# Does the resistance that a dummy-metal loop adds to a line fix the inductance it takes away?

## Question

I am modelling an on-chip line, closed through its return path, that runs past one closed loop of dummy metal. For the model I assume a line resistance $R_0$ = 4 Ω and self-inductance $L_0$ = 200 pH, a loop resistance $r$ = 2 Ω and self-inductance $l$ = 50 pH, and a mutual inductance $M$ = 25 pH.

Writing the impedance at the terminals of the line as $Z=R(\omega)+j\omega L(\omega)$, I would like to know whether the rise of $R$ and the fall of $L$ with frequency obey

$$\int_0^\infty \frac{R(\omega)-R(0)}{\omega^2}\,d\omega=\frac{\pi}{2}\,\bigl[L(0)-L(\infty)\bigr]. \tag{1}$$

Can this be shown in closed form for my two circuits? The left side is built from ohmic loss, so what happens to its dependence on $r$? And what is left of the relation over a finite frequency band, or with more than one loop?

## Answer

Equation (1) holds for your circuit, and for every $r>0$ both sides equal $\pi M^2/(2l)$. The loop resistance sets how far $R$ climbs and at what frequency it does so, and the two effects cancel in the integral.

### Premises

- Currents and voltages vary as $e^{j\omega t}$, with $j^2=-1$ and $\omega=2\pi f$.
- The system is linear and magnetoquasistatic: displacement current is left out, so there is no capacitance and no radiation. These equations are applied at all frequencies, and $L(\infty)$ means their limit as $\omega\to\infty$.
- The line carries a current $I$ and the loop a current $i$, each with a fixed distribution over its conductor. Hence $R_0$, $L_0$, $r$, $l$ and $M$ are constants.
- The system is passive. We take $R_0>0$, $r>0$ and a magnetic energy $\tfrac12L_0I^2+MIi+\tfrac12li^2$ that is positive for any nonzero pair of instantaneous currents, which requires $l>0$ and $M^2<L_0l$.

With the line current alone, $R$ and $L$ would be constants and (1) would read $0=0$. Two currents therefore make the smallest model in which (1) has something to say.

### Solving the two circuits

Let $V$ be the voltage applied to the line. The dummy loop has no source, so Kirchhoff's voltage law gives

$$\begin{aligned}V&=(R_0+j\omega L_0)\,I+j\omega M\,i,\\ 0&=j\omega M\,I+(r+j\omega l)\,i.\end{aligned} \tag{2}$$

The second equation yields $i=-j\omega MI/(r+j\omega l)$. Putting this into the first,

$$Z=\frac VI=R_0+j\omega L_0+\frac{\omega^2M^2}{r+j\omega l}. \tag{3}$$

Define a time constant, an inductance step and a resistance step:

$$\tau=\frac lr,\qquad \Delta L=\frac{M^2}{l},\qquad \Delta R=\frac{M^2r}{l^2}=\frac{\Delta L}{\tau}.$$

Multiplying the numerator and denominator of the last term in (3) by $r-j\omega l$ separates the real and imaginary parts:

$$R(\omega)=R_0+\Delta R\,\frac{\omega^2\tau^2}{1+\omega^2\tau^2},\qquad L(\omega)=L_0-\Delta L\,\frac{\omega^2\tau^2}{1+\omega^2\tau^2}. \tag{4}$$

As $\omega\to0$ the loop current vanishes, leaving $R(0)=R_0$ and $L(0)=L_0$. As $\omega\to\infty$ it tends to $-(M/l)I$, the value that cancels the flux $MI+li$ through the loop. In that limit $R(\infty)=R_0+\Delta R$ and $L(\infty)=L_0-\Delta L$, which is positive because $M^2<L_0l$. Both changes are half complete at the corner frequency $f_c=1/(2\pi\tau)$.

### The integral

By (4), the integrand of (1) is a Lorentzian centred on zero frequency:

$$\frac{R(\omega)-R(0)}{\omega^2}=\frac{\Delta L\,\tau}{1+\omega^2\tau^2}. \tag{5}$$

The substitution $x=\omega\tau$ gives its area up to a cutoff $\Omega$:

$$S(\Omega)=\int_0^\Omega\frac{R(\omega)-R(0)}{\omega^2}\,d\omega=\Delta L\int_0^{\Omega\tau}\frac{dx}{1+x^2}=\Delta L\arctan(\Omega\tau). \tag{6}$$

Letting $\Omega\to\infty$,

$$S(\infty)=\frac\pi2\,\frac{M^2}{l}=\frac\pi2\,\bigl[L(0)-L(\infty)\bigr],$$

which is (1). The Lorentzian has height $\Delta L\,\tau\propto1/r$ and half-width $1/\tau\propto r$, so its area does not contain $r$.

The premise $r>0$ matters for the value of this area. As $r\to0$ the Lorentzian becomes taller and narrower at fixed area. If instead you set $r=0$ in (3) from the start, you get $Z=R_0+j\omega(L_0-\Delta L)$ at every $\omega>0$, and both sides of (1) vanish. The limit $r\to0$ thus cannot be exchanged with the integration.

What does a change of $r$ do to the loss spectrum, if it leaves the integral alone? Since $d\omega/\omega=d\ln\omega$, the left side of (1) is the area under $[R(\omega)-R(0)]/\omega$ against $\ln\omega$, plotted here with $l$ = 50 pH and $M$ = 25 pH for your $r$ = 2 Ω and for two other assumed values, 0.2 Ω and 20 Ω. Changing $r$ only slides the curve along the logarithmic frequency axis: the peak moves with $f_c\propto r$, while its height $\Delta L/2$ = 6.25 pH, its shape and hence its area stay the same.

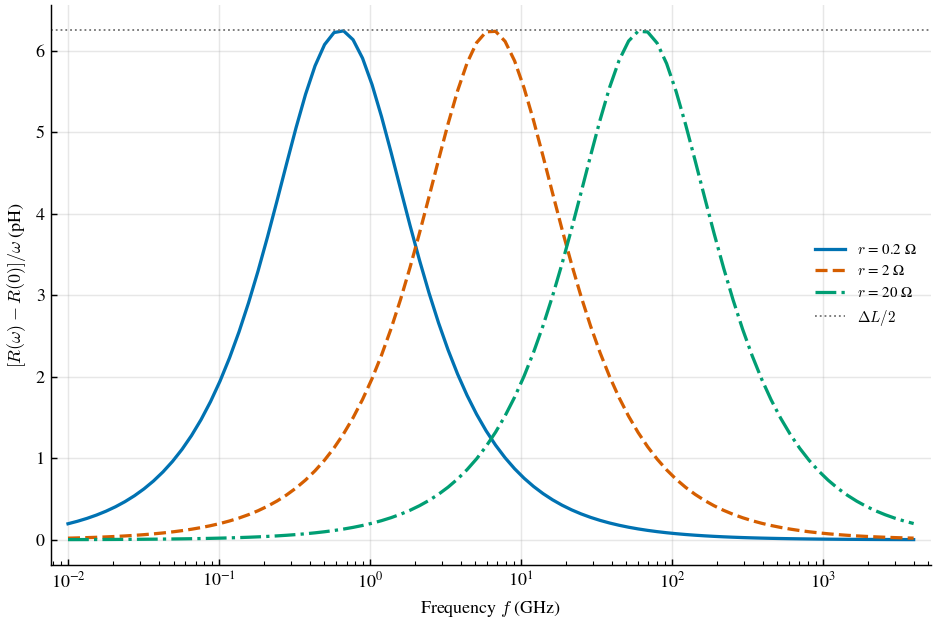

### Why a loss can be independent of the resistance

Drive the line with a current that steps from zero to $I_0$ at $t=0$, with no loop current beforehand. The loop obeys $d(MI+li)/dt=-ri$. Since $i$ stays finite, the flux $MI+li$ cannot jump, and the loop current starts at $-MI_0/l$ and then decays:

$$i(t)=-\frac{MI_0}{l}\,e^{-t/\tau}\qquad(t>0).$$

The heat released in the loop is

$$Q=\int_0^\infty r\,i^2\,dt=r\,\frac{M^2I_0^2}{l^2}\,\frac\tau2=\frac12\,\Delta L\,I_0^2 .$$

The initial loop current is fixed by flux conservation, and $r$ decides how fast the energy $\tfrac12\,l\,i(0^+)^2$ turns into heat, without changing its amount.

Now compute the same heat from the spectrum. The Fourier transform of the loop current is

$$\hat\imath(\omega)=\int_0^\infty i(t)\,e^{-j\omega t}\,dt=-\frac{MI_0}{r+j\omega l},$$

and comparison with (5) shows that $r|\hat\imath|^2=I_0^2\,[R(\omega)-R(0)]/\omega^2$. Parseval's theorem for a real, square-integrable signal then gives

$$Q=\frac1\pi\int_0^\infty r\,|\hat\imath|^2\,d\omega=\frac{I_0^2}{\pi}\,S(\infty).$$

Equating the two expressions for $Q$ reproduces (1). The weight $1/\omega^2$ is the squared spectrum of a unit step, and the factor $\pi/2$ combines the $1/\pi$ of Parseval's theorem with the $\tfrac12$ of the magnetic energy.

### Your numbers

Your parameters give $M^2/(L_0l)$ = 0.0625, so the passivity condition is met. The time constant is $\tau$ = 25 ps and the corner frequency is $f_c$ = 6.37 GHz. The resistance rises by $\Delta R$ = 0.500 Ω, and the inductance falls by $\Delta L$ = 12.5 pH to 187.5 pH. The right side of (1) is 19.63 pH.

The table follows from (4) and (6) with $\Omega=2\pi f$. The share of the fall is $[L(0)-L(\Omega)]/\Delta L$, and the share of the area is $S(\Omega)/S(\infty)$.

| $f$ (GHz) | $R$ (Ω) | $L$ (pH) | Share of the fall | Share of the area |
|---|---|---|---|---|
| 1 | 4.012 | 199.7 | 0.024 | 0.099 |
| 5 | 4.191 | 195.2 | 0.382 | 0.424 |
| 10 | 4.356 | 191.1 | 0.712 | 0.639 |
| 20 | 4.454 | 188.6 | 0.908 | 0.804 |
| 50 | 4.492 | 187.7 | 0.984 | 0.919 |

The last two columns differ, so (1) does not survive replacing $\infty$ by a finite cutoff on both sides. The area missing above the cutoff is

$$S(\infty)-S(\Omega)=\Delta L\arctan\frac1{\Omega\tau}<\frac{\Delta R}{\Omega}.$$

At 50 GHz it is still 1.58 pH, although the inductance is by then within 0.199 pH of its limit.

To see $r$ drop out, keep $l$ and $M$ and assume two other loop resistances. The last column is a numerical integration of the left side of (1), using the real part of (3).

| $r$ (Ω) | $f_c$ (GHz) | $\Delta R$ (Ω) | Integral (pH) |
|---|---|---|---|
| 0.2 | 0.637 | 0.0500 | 19.63 |
| 2 | 6.37 | 0.500 | 19.63 |
| 20 | 63.7 | 5 | 19.63 |

### The general statement

Continue the impedance to complex frequency $s$, with $s=j\omega$ on the imaginary axis, and require two things:

1. $Z(s)$ is analytic for $\operatorname{Re}s\ge0$, including $s=0$, and real for real $s$.
2. $Z(s)/s$ tends to a constant $L(\infty)$ as $|s|\to\infty$, uniformly in that half-plane.

Define

$$F(s)=\frac{Z(s)-R(0)}{s}-L(\infty),\qquad F(j\omega)=L(\omega)-L(\infty)-j\,\frac{R(\omega)-R(0)}{\omega}.$$

This function is analytic in the half-plane, vanishes at infinity and has $F(0)=L(0)-L(\infty)$. Integrate $F(s)/s$ up the imaginary axis, pass to the right of the origin on a small semicircle, and close the path with a large semicircle on the right. No singularity is enclosed, so by Cauchy's theorem the three contributions add to zero.

The large arc contributes nothing in the limit, because $F\to0$ on it. The small arc runs counterclockwise about the origin and contributes $j\pi F(0)$. On the axis $ds/s=d\omega/\omega$. Condition 1 implies $Z(-j\omega)=Z(j\omega)^*$, so $R$ and $L$ are even in $\omega$ and the real part of $F$ cancels between $\omega$ and $-\omega$. What remains is

$$-2j\int_0^\infty\frac{R(\omega)-R(0)}{\omega^2}\,d\omega+j\pi\,\bigl[L(0)-L(\infty)\bigr]=0,$$

which is (1) again. For your circuit, (3) gives $F(s)=\Delta L/(1+s\tau)$. It has a single pole, at $s=-1/\tau$, and passivity places that pole in the left half-plane.

### More loops

Take any finite number of closed loops, with symmetric positive-definite resistance and inductance matrices $\mathbf r$ and $\mathbf l$. Collect their mutual inductances to the line in a vector $\mathbf m$. Eliminating the loop currents as in (2) gives

$$Z(s)=R_0+sL_0-s^2\,\mathbf m^{\mathsf T}(\mathbf r+s\,\mathbf l)^{-1}\mathbf m. \tag{7}$$

Two such matrices can be diagonalised together. There is a basis of real vectors with $\mathbf l\,\mathbf u_k=\tau_k\,\mathbf r\,\mathbf u_k$, $\tau_k>0$ and $\mathbf u_k^{\mathsf T}\mathbf l\,\mathbf u_n=\delta_{kn}$. In this basis

$$(\mathbf r+s\,\mathbf l)^{-1}=\sum_k\frac{\tau_k\,\mathbf u_k\mathbf u_k^{\mathsf T}}{1+s\tau_k}.$$

With $\Delta L_k=(\mathbf u_k^{\mathsf T}\mathbf m)^2\ge0$, equation (7) becomes

$$Z(s)=R_0+s\Bigl(L_0-\sum_k\Delta L_k\Bigr)+\sum_k\frac{s\,\Delta L_k}{1+s\tau_k}. \tag{8}$$

This form meets both conditions of the general statement. Each eddy-current mode acts as one copy of your loop and adds a Lorentzian (5) of area $\tfrac\pi2\Delta L_k$. Since $\sum_k\mathbf u_k\mathbf u_k^{\mathsf T}=\mathbf l^{-1}$, the total fall is

$$L(0)-L(\infty)=\sum_k\Delta L_k=\mathbf m^{\mathsf T}\mathbf l^{-1}\mathbf m,$$

and the resistances have again dropped out.

As an example, add a second, electrically separate loop. Assume a resistance of 10 Ω, a self-inductance of 30 pH, and mutual inductances of 15 pH to the line and 10 pH to the first loop. The two modes have time constants of 25.2 ps and 2.78 ps, with weights $\Delta L_k$ of 12.94 pH and 3.14 pH. The right side of (1) is then 25.24 pH, and numerical integration of the left side, taken directly from (7), gives 25.24 pH.

### What the inductance fall does and does not fix

For one loop, (4) ties the two changes together at each frequency: $R(\omega)-R(0)=[L(0)-L(\omega)]/\tau$. With several modes, each has its own constant of proportionality, and (8) gives

$$R(\infty)-R(0)=\sum_k\frac{\Delta L_k}{\tau_k},$$

which is 1.64 Ω in the two-loop model. Scaling all loop resistances by a common factor scales this rise by the same factor and leaves both sides of (1) unchanged. The inductance fall therefore fixes the weighted area of the resistance rise and leaves its final height free.

It does limit the rise at any given frequency. Because $x/(1+x^2)\le\tfrac12$ and no $\Delta L_k$ is negative,

$$R(\omega)-R(0)=\omega\sum_k\Delta L_k\,\frac{\omega\tau_k}{1+\omega^2\tau_k^2}\le\frac\omega2\,\bigl[L(0)-L(\infty)\bigr].$$

A single loop reaches this bound when $r=\omega l$. At 10 GHz your loop adds 0.356 Ω to the line. With your $l$ and $M$, the most that any loop resistance can add at that frequency is 0.393 Ω, reached at $r$ = 3.14 Ω.